RIPPLE OF A FREQUENCY-LOCKED TRIANGULAR SCAN

Premises and conventions

The centre (x, y) of an ion beam moves over the square 0 ≤ x ≤ W, 0 ≤ y ≤ W of a flat target. Each coordinate follows a triangular waveform: it runs from 0 to W and back at constant speed, reversing instantly, and one trip out and back is one cycle. The x frequency is f₁ = m/T and the y frequency is f₂ = n/T. Here T is a fixed time, and m and n are coprime positive integers, so they have no common factor greater than 1. The scan is locked: the ratio m:n and the relative timing of the two waveforms stay fixed.

The beam carries a constant current I of ions of charge e for a whole number N of intervals T. Its spot is a round Gaussian with standard deviation s along each axis, the same at every position. The fraction of the ions that land per unit area at an offset (ξ, ζ) from the beam centre is

G(ξ, ζ) = exp[−(ξ² + ζ²)/(2s²)]/(2πs²).  (1)

Dose means the number of ions arriving per unit area. The nominal dose, found from the total charge and the scanned area, is

D₀ = I·N·T/(eW²).  (2)

Problem 1. Straighten the path

Describe the zigzag of the beam centre as uniform motion along a straight line. Find the period of that description and the distance travelled in one period.

Solution. Let F(X) be the distance from a number X to the nearest multiple of 2W. As X grows from 0 to 2W, F rises from 0 to W with slope 1 and returns to 0 with slope −1. It is even and has period 2W. Feeding it a uniformly growing argument therefore produces a triangular waveform, with one cycle for each increase of 2W. The scan is

x = F(X),  X = X₀ + 2Wmt/T,
y = F(Y),  Y = Y₀ + 2Wnt/T,  (3)

where t is time and X₀ and Y₀ set the starting point of each waveform. The plane of (X, Y) is called the unfolded plane. In it the beam moves on a straight line of direction (m, n). Two points of this plane whose coordinates differ by multiples of 2W describe the same position and the same direction of motion on the target.

Predict: can the motion repeat in a time shorter than T?

A repeat after a time t requires both mt/T and nt/T to be integers. By Bézout's identity, coprime m and n admit integers a and b with am + bn = 1. Then t/T = a(mt/T) + b(nt/T) is an integer too, so the shortest period is T. During it X advances by 2Wm and Y by 2Wn. Folding changes signs of velocity components and leaves the speed unchanged, so the distance travelled, in either plane, is

L = 2W√(m² + n²).  (4)

Problem 2. Find the line spacing

Draw the straight line of Problem 1 together with all its copies shifted by multiples of 2W in X and in Y. Find the spacing of these lines, and describe what they become on the target.

Solution. The combination nX − mY does not change with time, because its two time-dependent terms in (3) cancel. Use it to define the locking phase

φ = π(nX₀ − mY₀)/W.  (5)

The line is then nX − mY = Wφ/π. Shifting it by 2Wa in X and 2Wb in Y, with integers a and b, adds 2W(na − mb) to the right side.

Predict: which values can na − mb take?

It takes every integer value, again by Bézout's identity. The copies are thus the lines

nX − mY = Wφ/π + 2Wr,  r = 0, ±1, ±2, …

The gradient of the left side has length √(m² + n²), and the right side changes by 2W from one line to the next. The perpendicular spacing in the unfolded plane is

d = 2W/√(m² + n²).  (6)

As a check, (4) and (6) give Ld = 4W²: a strip of length L and width d has the area of one repeating cell of side 2W.

A target point (x, y) lies on the path when one of its four mirror images (±x, ±y) lies on one of these lines. The path on the target therefore consists of the parts, inside the square, of the four families

nx − my = ±Wφ/π + 2Wr,
nx + my = ±Wφ/π + 2Wr.

Each family has spacing d, and the two families of equal slope are displaced from each other by dφ/π. For φ = 0 or π they coincide, so each line is travelled twice per period. For φ = π/2 they interleave evenly, with spacing d/2.

Problem 3. Find where the beam centre spends its time

Let p(x, y) dx dy be the fraction of a period that the beam centre spends in the area dx dy. Expand p in a cosine series on the square.

Solution. Since p is concentrated on lines, its series is understood as a distribution, to be integrated against a smooth function such as G. The products cos(πjx/W) cos(πky/W), with j, k = 0, 1, 2, …, form a complete orthogonal set on the square. The integral of cos²(πjx/W) from 0 to W is W/g(j), where g(0) = 1 and g(j) = 2 for j ≥ 1. Hence

p = (1/W²) Σ g(j) g(k) A(j, k) cos(πjx/W) cos(πky/W),

summed over j and k. The coefficient A(j, k) is the integral of p times the same product of cosines. By the definition of p this is a time average over one period, written ⟨…⟩:

A(j, k) = ⟨cos(πjx/W) cos(πky/W)⟩.

Predict: must this average be split into pieces at every reversal of the beam?

No splitting is needed. The function cos(πjX/W) is even and has period 2W, so it has the same value at X as at F(X). We may replace x by X and y by Y, and the product formula for cosines gives

A(j, k) = ½⟨cos[π(jX + kY)/W]⟩ + ½⟨cos[π(jX − kY)/W]⟩.

In one period the first argument advances by 2π(jm + kn) and the second by 2π(jm − kn). A cosine whose argument advances uniformly by a nonzero multiple of 2π averages to zero. We have A(0, 0) = 1, and for every other pair the first term vanishes.

Predict: which pairs survive in the second term?

They are the pairs with jm = kn. Since m and n are coprime, these are j = ℓn and k = ℓm with ℓ = 1, 2, 3, … For them the argument is the constant ℓφ by (5), so A = ½ cos(ℓφ). Both indices are nonzero, which makes g(j)g(k) = 4, and

p = (1/W²)[1 + 2 Σ cos(ℓφ) cos(ℓπnx/W) cos(ℓπmy/W)].  (7)

From here on Σ runs over ℓ = 1, 2, 3, … The term ℓ = 1 is made of plane waves with wave vectors (πn/W, ±πm/W). Their length is π√(m² + n²)/W = 2π/d, so their wavelength is the line spacing (6).

The condition jm = kn can be written jf₁ = kf₂. For an irrational frequency ratio no pair other than (0, 0) would meet it, and every other coefficient would tend to zero as the averaging time grew. The terms that persist in (7) are thus the result of locking.

Problem 4. Include the spot

Find the dose, leaving the effect of the edges of the square for later.

Solution. The total number of ions is D₀W². They are shared among beam positions according to p and spread around each position according to G, so

D(x, y) = D₀W² ∬ p(x′, y′) G(x − x′, y − y′) dx′ dy′,  (8)

with the integral taken over the square. The series (7) continues p over the whole plane by repeated reflection in the edges. Define the periodic dose Dₚ as the integral (8) taken over the whole plane with this continuation. Problem 6 bounds the difference between Dₚ and D.

Predict: what does a Gaussian average do to a cosine: shift it, change its wavelength or reduce its height?

It reduces the height. Write cos[κ(x − ξ)] = cos(κx) cos(κξ) + sin(κx) sin(κξ). The second term is odd in ξ and drops out of the average. The first requires the Gaussian integral over all ξ,

∫ exp[−ξ²/(2s²)] cos(κξ) dξ/(s√(2π)) = exp(−κ²s²/2).

The spot (1) is a product of two such Gaussians. Term ℓ of (7) has κ = ℓπn/W along x and κ = ℓπm/W along y, so it is multiplied by exp[−ℓ²π²s²(m² + n²)/(2W²)]. Define

q = exp[−π²s²(m² + n²)/(2W²)] = exp(−2π²s²/d²),  (9)

which lies between 0 and 1. The multiplier is q^(ℓ²), and

Dₚ/D₀ = 1 + 2 Σ q^(ℓ²) cos(ℓφ) cos(ℓπnx/W) cos(ℓπmy/W).  (10)

Every term of the sum averages to zero over the square, so the mean of Dₚ is D₀. The right side of (10) contains neither I nor N. Raising the current or adding more periods therefore scales the mean and the pattern alike and leaves the relative pattern unchanged.

Problem 5. Bound the ripple

Define the relative ripple R as the largest value of |Dₚ/D₀ − 1|. Find its leading term, bound the rest, and find how R depends on the locking phase.

Solution. The term ℓ = 1 of (10) is 2q cos φ cos(πnx/W) cos(πmy/W). It forms a chequerboard whose extremes lie where x is a multiple of W/n and y is a multiple of W/m. Its amplitude is the leading relative ripple,

R₁ = 2q|cos φ| ≤ 2 exp[−π²s²(m² + n²)/(2W²)].  (11)

This amplitude is measured from the mean; the peak-to-valley height of the term is 2R₁.

Predict: with powers q, q⁴, q⁹, … in the series, how large can all the later terms be together?

For integers ℓ ≥ 2 we have ℓ² ≥ 4 + 5(ℓ − 2), because the difference of the two sides is (ℓ − 2)(ℓ − 3), which is not negative. No cosine exceeds 1 in magnitude, so the later terms are bounded by a geometric series:

B = 2q⁴(1 + q⁵ + q¹⁰ + …) = 2q⁴/(1 − q⁵).  (12)

By the triangle inequality R differs from R₁ by at most B. For any phase,

R ≤ 2 Σ q^(ℓ²) ≤ 2q + B.  (13)

The first inequality becomes an equality at φ = 0, since all the cosines then equal 1 at x = y = 0. The retraced pattern of Problem 2 is therefore a worst case.

Predict: at φ = π/2 the leading term vanishes. Use the line spacing found for that phase to guess what replaces q.

At φ = π/2 every odd ℓ drops out of (10), and the even terms carry the alternating signs cos(ℓπ/2). At a point where cos(2πnx/W) = −1 and cos(2πmy/W) = 1 the spatial factors alternate in the same way, so all terms add:

R = 2 Σ q^(4ℓ²)  for φ = π/2.  (14)

This is the worst-case sum with q replaced by q⁴. By (9), that is the effect of replacing d by d/2, in agreement with the interleaved lines of Problem 2.

Problem 6. Account for the edges

Bound the difference between the periodic dose Dₚ and the dose D at points of the square that are at least a distance h from every edge.

Solution. The difference Dₚ − D is the contribution of the reflected paths outside the square, which the beam does not travel. It cannot be negative. The outside is covered by the four half-planes x′ < 0, x′ > W, y′ < 0 and y′ > W. They overlap beyond the corners, so the sum of their contributions is an upper bound.

Predict: at a point on the edge x = 0, what share of Dₚ comes from the half-plane x′ < 0?

The share is one half, because both the continued p and the spot are symmetric about that edge. Now move to a point with x ≥ h. For x′ < 0,

(x − x′)² = x² − 2xx′ + x′² ≥ h² + x′².

Inserted in (1), this shows that the half-plane contributes at (x, y) at most exp[−h²/(2s²)] times what it contributes at (0, y). Its contribution at (0, y) is ½Dₚ(0, y), which is at most ½D₀(1 + R). The same argument holds for each of the four edges, and adding the four bounds gives

0 ≤ (Dₚ − D)/D₀ ≤ E,  where E = 2(1 + R) exp[−h²/(2s²)].  (15)

In the central square of side W − 2h, equation (10) therefore gives D/D₀ to within E, and the dose differs from D₀ by at most the fraction R + E.

Problem 7. Turn the bound into design rules

The leading ripple is to be no greater than a tolerance ε, with 0 < ε < 1. Find a condition that secures this for every phase, and a condition on the phase for use when the first one fails.

Solution. By (11), the requirement for every phase is 2q ≤ ε. Taking logarithms in (9) gives

s²(m² + n²) ≥ (2W²/π²) ln(2/ε).  (16)

For a given frequency ratio this sets a smallest spot size,

s ≥ (d/π)√[½ ln(2/ε)].  (17)

Predict: does doubling both frequencies help to meet (16)?

It does not. The integers m and n are those of the ratio in lowest terms, so doubling both frequencies halves T and leaves m, n and d unchanged. Increasing m² + n² requires a different ratio.

If 2q > ε, the phase must satisfy |cos φ| ≤ ε/(2q). It must then lie within

Δφ = arcsin[ε/(2q)]  (18)

of an odd multiple of π/2. To express this as a timing condition, advance the x waveform by a fraction η of its own cycle. This adds 2Wη to X₀ and, by (5), adds 2πnη to φ. A shift η = 1/(4n) thus turns the retraced pattern into the evenly interleaved one, and the allowed timing error about that setting is Δφ/(2πn) of an x cycle.

Problem 8. A B⁺ scan at 9:8

A B⁺ beam is scanned over a square of side W = 150 mm with the frequency ratio m:n = 9:8. The model beam has these assumed parameters: spot standard deviation s = 10 mm, current I = 0.1 mA, period T = 10 ms and N = 1000 periods.

(a) Find the frequencies, the line spacing and the nominal dose.
(b) Find the ripple at the worst phase, and the periodic dose at a neighbouring peak and valley of the leading term.
(c) Bound the edge loss at points at least h = 40 mm from every edge.
(d) Bring the leading ripple down to ε = 1 % or less by changing the spot, the ratio or the phase.

Solution. (a) The frequencies are f₁ = 900 Hz and f₂ = 800 Hz, and the implant lasts 10 s. With m² + n² = 145, equation (6) gives d = 24.9 mm, a result that depends on the field and the ratio and on none of the assumed parameters. Each B⁺ ion carries one elementary charge, so (2) gives D₀ = 2.77 × 10¹³ cm⁻².

Predict: the ratio s/d is 0.401. Is that enough to meet the tolerance at every phase?

(b) It is not. The exponent in (9) is −3.18, so q = 0.0416. The leading ripple of the model beam is at most

2q = 8.32 %,

and it reaches this value at φ = 0. By (12), all later terms together change the relative dose by at most B = 5.98 × 10⁻⁶.

For φ = 0 take x = W/2 = 75 mm, where cos(πnx/W) = 1. At y = 4W/9 = 66.7 mm the factor cos(πmy/W) is 1, and (10) gives Dₚ = 3.00 × 10¹³ cm⁻². At y = 5W/9 = 83.3 mm the factor is −1, and Dₚ = 2.54 × 10¹³ cm⁻². These two points are 16.7 mm apart and differ by 16.6 % of the nominal dose. The total charge fixes D₀ through (2) and carries no information about this difference.

(c) In the central square of side 70 mm, equation (15) with the worst-case ripple gives E = 0.0727 %. Both points of part (b) lie in this square. The bound is less than a hundredth of 2q, so the pattern found there describes the dose D to within that share of its amplitude.

Predict: which of the three changes in part (d) requires a wider margin h to keep the factor exp[−h²/(2s²)] in (15) unchanged?

(d) Widening the spot does. Equation (17) requires s ≥ 12.9 mm. Keeping h/s fixed at this smallest spot size raises the margin to 51.6 mm and shrinks the central square to a side of 46.7 mm.

Changing the ratio keeps the assumed spot and the margin. Equation (16) then requires m² + n² ≥ 241.6. Consecutive integers are coprime, so consider ratios of the form (n + 1):n. The ratio 11:10 has m² + n² = 221 and fails, with 2q = 1.57 %. The ratio 12:11 has m² + n² = 265 and is the first of this form to pass, with 2q = 0.598 %.

Changing the phase keeps both the assumed spot and the ratio 9:8. Starting from φ = 0, advance the x waveform by 1/(4n) of its cycle, which is 3.125 %. Then φ = π/2, the leading term vanishes, and (14) gives R = 5.98 × 10⁻⁶. The edge bound is now larger than the ripple, and together they keep the dose in the central square within 0.0677 % of D₀. By (18), the leading ripple stays within the tolerance as long as φ is within 0.121 rad of π/2, which means holding the relative timing of the two waveforms to ±0.240 % of an x cycle.

The spot size s is varied in the plot, which compares the three changes through the ripple R of the periodic dose, summed from (10) at fixed W = 150 mm. At the worst phase, φ = 0, the ratio 9:8 meets the tolerance of 1 % only from s = 12.9 mm upward, while the ratio 12:11 already passes at the assumed 10 mm. Interleaving the 9:8 lines with φ = π/2 halves their spacing, so it gives the same ripple as φ = 0 with a spot half as wide and reaches the tolerance at s = 6.45 mm.

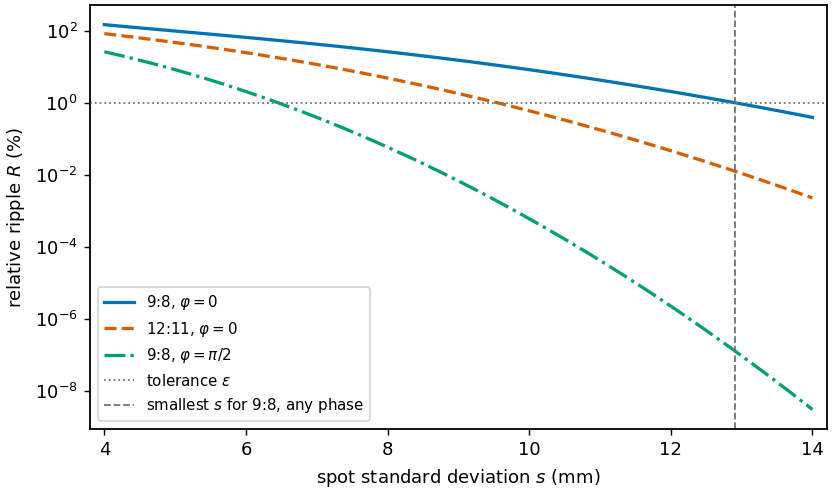

